# Small-component charge and the Coulombic correction for (SS|SS) integrals

## Conventions and the quantity I want

I use atomic units, $\hbar=e=4\pi\varepsilon_0=1$, so that $c$ = 137.036. The electron mass $m$ is 1 wherever I do not display it. An electron in a local potential $V\le 0$ that vanishes at infinity obeys

$$H\psi=W\psi,\qquad H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V,\qquad \psi=\begin{pmatrix}L\\S\end{pmatrix},$$

in the standard representation, $\beta=\mathrm{diag}(1,1,-1,-1)$. I take normalized bound states with $0<W<mc^2$ and write $E=W-mc^2$. The small-component charge, counted as a positive electron number, is $q=\langle S|S\rangle$. The symbol $\langle T\rangle$ means the expectation value of $p^2/2m$ in the nonrelativistic limit. For a point nucleus with $Z<c$, I define $\gamma=\sqrt{1-Z^2/c^2}$. Orders in $1/c$ are counted at fixed nuclear charges and positions.

When $L$ and $S$ are expanded in separate basis sets, the Coulomb repulsion produces integrals of the classes (LL|LL), (LL|SS) and (SS|SS). For a single determinant the last class contributes

$$E_{SS}=\frac12\sum_{ij}\left[(S_iS_i|S_jS_j)-(S_iS_j|S_jS_i)\right],$$

where the sums run over occupied spinors and $(ab|cd)$ is the Coulomb integral between the densities $a^\dagger b$ and $c^\dagger d$.

I take a finite set of closed-shell atoms or ions. Each occupied spinor is frozen and belongs to one atom, and I set $S_i^\dagger S_j=0$ when $i$ and $j$ belong to different atoms. Two-centre exchange then vanishes, and the one-centre terms do not depend on geometry. The two-centre energy lost by omitting the class is

$$\Delta E=\sum_{A<B}J_{AB},\qquad J_{AB}=\iint\frac{\rho_A(\mathbf r_1)\,\rho_B(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2. \tag{1}$$

Here $\rho_A=\sum_{i\in A}S_i^\dagger S_i$ is spherical about nucleus $A$ and integrates to $q_A$. I need the size of $q_A$, the range of $\rho_A$ and the value of $J_{AB}$ at separation $R=R_{AB}$.

## Route 1: solve for the spinor and work in real space

### The charge

The lower row of the Dirac equation, $c\,\boldsymbol\sigma\cdot\mathbf p\,L+(V-2mc^2)S=ES$, gives

$$S=\left[1+\frac{E-V}{2mc^2}\right]^{-1}\frac{\boldsymbol\sigma\cdot\mathbf p}{2mc}\,L .$$

Since $V\le0$ and $E>-mc^2$, the bracket exceeds 1/2, so its inverse is bounded. As $c\to\infty$ it tends to 1 at every point off the nucleus, while $L$ tends to the normalized Schrödinger spinor. With $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the leading order is

$$q\simeq\frac{\langle p^2\rangle}{4m^2c^2}=\frac{\langle T\rangle}{2mc^2}. \tag{2}$$

For an $s_{1/2}$ level I write $L=P\,\Omega_{-1}/r$ and $S=iQ\,\Omega_{+1}/r$. The spin spherical harmonics satisfy $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$, and the radial equations are

$$P'=\frac Pr+\left(2c+\frac{E-V}{c}\right)Q,\qquad Q'=-\frac Qr-\frac{E-V}{c}\,P .$$

For $V=-Z/r$ I try $P\propto r^{\nu}e^{-\lambda r}$ and $Q=tP$. The terms in $1/r$ require

$$\nu-1=\frac{Zt}{c},\qquad t(\nu+1)=-\frac Zc .$$

Their regular solution is

$$\nu=\gamma,\qquad t=-\frac{Z}{c(1+\gamma)},\qquad t^2=\frac{1-\gamma}{1+\gamma}. \tag{3}$$

The constant terms require $-\lambda=(2c+E/c)\,t$ and $\lambda t=E/c$, so

$$t^2=\frac{-E}{2c^2+E}. \tag{4}$$

Together these give $E=-c^2(1-\gamma)$ and $\lambda=Z$. This nodeless solution is the 1s state. Because $Q/P$ is constant, its small-component charge to all orders in $Z/c$ is

$$q_{1s}=\frac{t^2}{1+t^2}=\frac{1-\gamma}{2}=\frac{Z^2}{4c^2}\,\frac{2}{1+\gamma}. \tag{5}$$

As $\gamma\to1$ this reduces to (2) with $\langle T\rangle=Z^2/2$.

### The localization

The 1s radial distribution is $Q^2\propto r^{2\gamma}e^{-2Zr}$, with mean radius $(2\gamma+1)/2Z$. The fraction of its charge beyond $R/2$ is

$$\eta=\frac{\Gamma(2\gamma+1,\,ZR)}{\Gamma(2\gamma+1)}, \tag{6}$$

where the numerator is the upper incomplete gamma function.

For any other $s_{1/2}$ level, in a screened potential that tends to $-Z/r$ at the nucleus, the $1/r$ terms control $r\to0$ and the constant terms control $r\to\infty$. The ratio $Q^2/P^2$ therefore starts at the value (3), whatever the binding energy, and ends at the value (4). A level bound more weakly than the hydrogenic 1s has a larger small-component share at the nucleus than in its tail.

### The interaction

I cut $\rho_A$ and $\rho_B$ into thin spherical shells of radii $s$ and $u$. By Newton's shell theorem, a unit shell about $A$ has the potential $1/\max(r,s)\le1/r$. By the same theorem, the average of $1/r$ over a shell about $B$ is $1/\max(R,u)\le1/R$. Two unit shells thus interact with a positive energy of at most $1/R$, and this value is reached when $s+u\le R$.

Let $\eta_A$ and $\eta_B$ be the fractions of $q_A$ and $q_B$ lying farther than $R/2$ from their own nuclei. Shell pairs with both radii below $R/2$ carry the weight $(1-\eta_A)(1-\eta_B)\ge1-\eta_A-\eta_B$. Hence

$$(1-\eta_A-\eta_B)\,\frac{q_Aq_B}{R}\le J_{AB}\le\frac{q_Aq_B}{R}. \tag{7}$$

I insert this in (1) and use (2), with $T_A$ the sum of $\langle T\rangle$ over the electrons of atom $A$:

$$\boxed{\Delta E\simeq\sum_{A<B}\frac{q_Aq_B}{R_{AB}}\simeq\frac{1}{4m^2c^4}\sum_{A<B}\frac{T_AT_B}{R_{AB}}} \tag{8}$$

The first step has a relative error of at most $\eta_A+\eta_B$ for each pair. The second keeps the leading order, $c^{-4}$.

## Route 2: differentiate the spectrum and work in Fourier space

### The charge

Here I start from the eigenvalues and construct no spinor. Normalization gives $\langle\beta\rangle=\langle L|L\rangle-\langle S|S\rangle=1-2q$. At fixed $V$ and $c$, $\partial H/\partial m=\beta c^2$, so the Hellmann–Feynman theorem yields

$$q=\frac12\left(1-\frac1{c^2}\frac{\partial W}{\partial m}\right). \tag{9}$$

For large $c$, $W=mc^2+E_{\rm nr}(m)$ plus terms that vanish as $c\to\infty$, where $E_{\rm nr}$ is the eigenvalue of $p^2/2m+V$. The same theorem applied to that operator gives $\partial E_{\rm nr}/\partial m=-\langle T\rangle/m$. The rest energy cancels the 1 in (9) and leaves $q\simeq\langle T\rangle/2mc^2$, which is (2).

For $V=-Z/r$, the substitution $\mathbf r=\mathbf r'/m$ turns $H$ into $m$ times an operator free of $m$. Thus $\partial W/\partial m=W/m$, and every bound level of a point nucleus has

$$q=\frac12\left(1-\frac{W}{mc^2}\right). \tag{10}$$

The Dirac–Sommerfeld formula for principal quantum number $n$ and angular quantum number $\kappa$ is

$$W=mc^2\left[1+\frac{Z^2/c^2}{\left(n-|\kappa|+\sqrt{\kappa^2-Z^2/c^2}\right)^2}\right]^{-1/2}.$$

For $n=1$ and $\kappa=-1$ it gives $W=\gamma mc^2$. Then (10) gives $q_{1s}=(1-\gamma)/2$, which is (5).

### The localization

Far from the nucleus $V$ vanishes, and a bound state follows the free dispersion relation $W^2=c^2p^2+c^4$ with imaginary momentum $p=i\lambda$. If $V$ falls at least as fast as $1/r$, the density decays as $e^{-2\lambda r}$ times a power of $r$, with

$$\lambda=\frac{\sqrt{c^4-W^2}}{c}.$$

For Coulomb levels I eliminate $W$ with (10):

$$\lambda=2c\sqrt{q(1-q)}. \tag{11}$$

This increases with $q$ for $q<1/2$, so the levels carrying more small-component charge have shorter tails. For 1s it gives $\lambda=Z$.

### The interaction

Each spherical density has the form factor

$$F_A(k)=\frac{4\pi}{k}\int_0^\infty r\,\rho_A(r)\sin kr\,dr,\qquad F_A(0)=q_A .$$

The Fourier transform of $1/r$ is $4\pi/k^2$. After the angular integration, with $G=F_AF_B$,

$$J_{AB}=\frac2\pi\int_0^\infty G(k)\,\frac{\sin kR}{kR}\,dk=\frac{1}{\pi R}\,\mathrm{Im}\;\mathcal P\!\!\int_{-\infty}^{\infty}\frac{G(k)\,e^{ikR}}{k}\,dk. \tag{12}$$

The second form uses the fact that $G$ is real and even on the real axis, and $\mathcal P$ denotes the principal value.

Let $\lambda_{\min}$ be the smallest decay constant among the occupied levels of the two atoms, and choose $0<\mu<2\lambda_{\min}$. In the strip $|\mathrm{Im}\,k|\le\mu$ I have $|\sin kr|\le e^{\mu r}$. Both form factors are therefore analytic there and bounded by a constant over $|k|$, so I may move the contour upward.

A path that passes above $k=0$ gives the principal value minus $i\pi G(0)$. Shifting that path to $\mathrm{Im}\,k=\mu$ gives

$$J_{AB}=\frac{q_Aq_B}{R}+\frac{e^{-\mu R}}{\pi R}\,\mathrm{Im}\int_{-\infty}^{\infty}\frac{G(x+i\mu)\,e^{ixR}}{x+i\mu}\,dx. \tag{13}$$

The integrand falls at least as $|x|^{-3}$, and its modulus does not depend on $R$. The remainder is thus bounded by a constant times $e^{-\mu R}/R$. The pole at $k=0$ supplies the point-charge term, and each charge in it is of order $c^{-2}$ by (9). Summing over pairs gives (8) again.

To check the sign of the remainder I take two overlapping model densities proportional to $e^{-2r}$, for which $F_A=q_A/(1+k^2/4)^2$, with $R=2$ and $\mu=1$. Quadrature of (12) gives $RJ_{AB}/q_Aq_B$ = 0.85195, and quadrature of (13) gives 0.85195.

How far apart must these two model densities be before they interact as point charges? The plot shows $RJ_{AB}/q_Aq_B$ against $R$ between the two bounds of (7), with the lower bound drawn as zero where it is negative. The ratio rises to 1 from below, much sooner than that bound requires: at $R=6$ it falls short by only 4.4 × 10⁻⁴, whereas (7) allows 0.12.

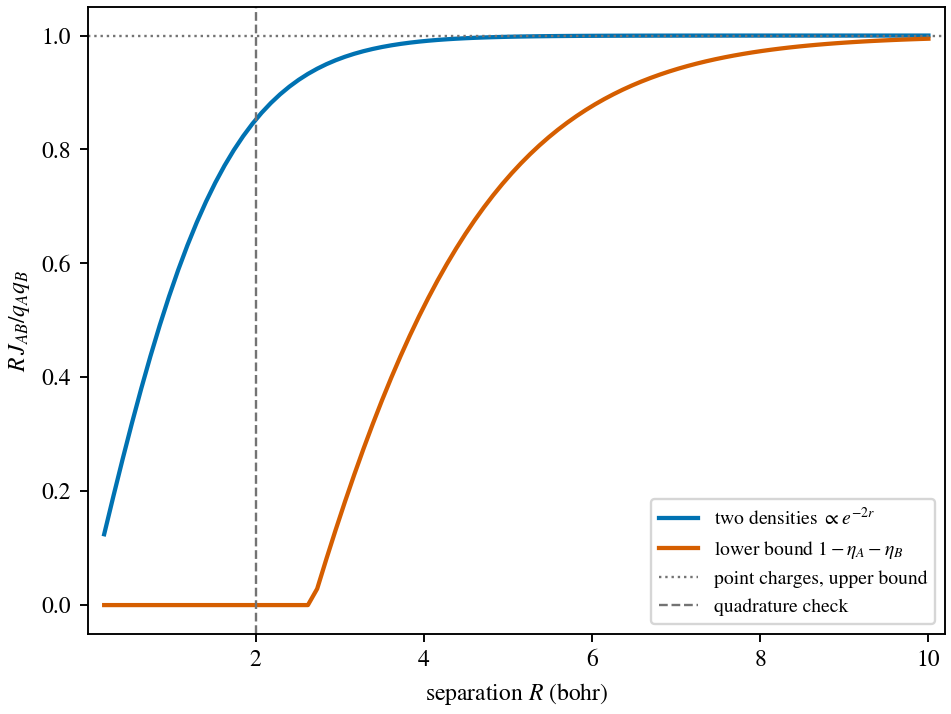

## A K-shell model of PbO

I assume a model in which each atom contributes two 1s electrons in the unscreened field of its point nucleus, so that $q_A=1-\gamma$. The following numbers belong to this model.

| Quantity | Pb | O |
|---|---|---|
| $Z$ | 82 | 8 |
| $\gamma$ | 0.80121 | 0.99829 |
| $q_{1s}$ from (5) | 0.09939 | 8.527 × 10⁻⁴ |
| Leading order, $Z^2/4c^2$ | 0.08952 | 8.520 × 10⁻⁴ |
| $q_A$ | 0.199 | 0.00171 |
| Mean radius of $\rho_A$ (Å) | 0.00840 | 0.0991 |

At an assumed Pb–O distance of 2.3 Å, the pair term in (8) is 2.12 meV. By (6) and (7), its relative deviation from $J_{AB}$ is at most 5.0 × 10⁻¹³.

For two Pb atoms one lattice translation apart I use the litharge constant $a$ = 3.975 Å (room temperature, compiled value, Canepa 2012). Their pair term is 143 meV, with a still smaller error bound.

Every pair term is positive. Omitting the integrals therefore adds a spurious attraction of magnitude $q_Aq_B/R^2$, which is 36.0 meV/Å for this Pb–Pb pair. Adding (8) to the energy cancels it.

## What each route assumes

**Both routes** take the instantaneous Coulomb repulsion and a single determinant for a finite set of frozen, spherical, closed-shell atoms or ions. Each occupied spinor belongs to one atom, and products of small components from different atoms are set to zero, which removes two-centre exchange. The basis is taken to represent the bound solutions of the Dirac equation in a local potential. The value $(1-\gamma)/2$ requires an unscreened point nucleus with $Z<c$. Equation (8) restores the two-centre energy, and the one-centre terms remain a constant outside it.

**Route 1** needs $V\le0$ and $E>-mc^2$ to bound the inverse bracket. It needs $L$ and its gradient to converge in norm to their Schrödinger limits to reach (2). It uses the explicit radial solution for (5) and (6). Its bound (7) rests on spherical, non-negative densities and holds at every separation.

**Route 2** needs an eigenvalue that is differentiable in $m$ at fixed $V$, and a nonrelativistic limit that can be differentiated term by term. It uses the scaling of the Coulomb potential for (10) and takes the Dirac–Sommerfeld spectrum as known. Its contour shift needs spherical densities for which $\int_0^\infty r\rho_A\,e^{\mu r}\,dr$ is finite. It makes no use of their sign, and it bounds the remainder by an exponential whose rate is set by the most weakly bound occupied level.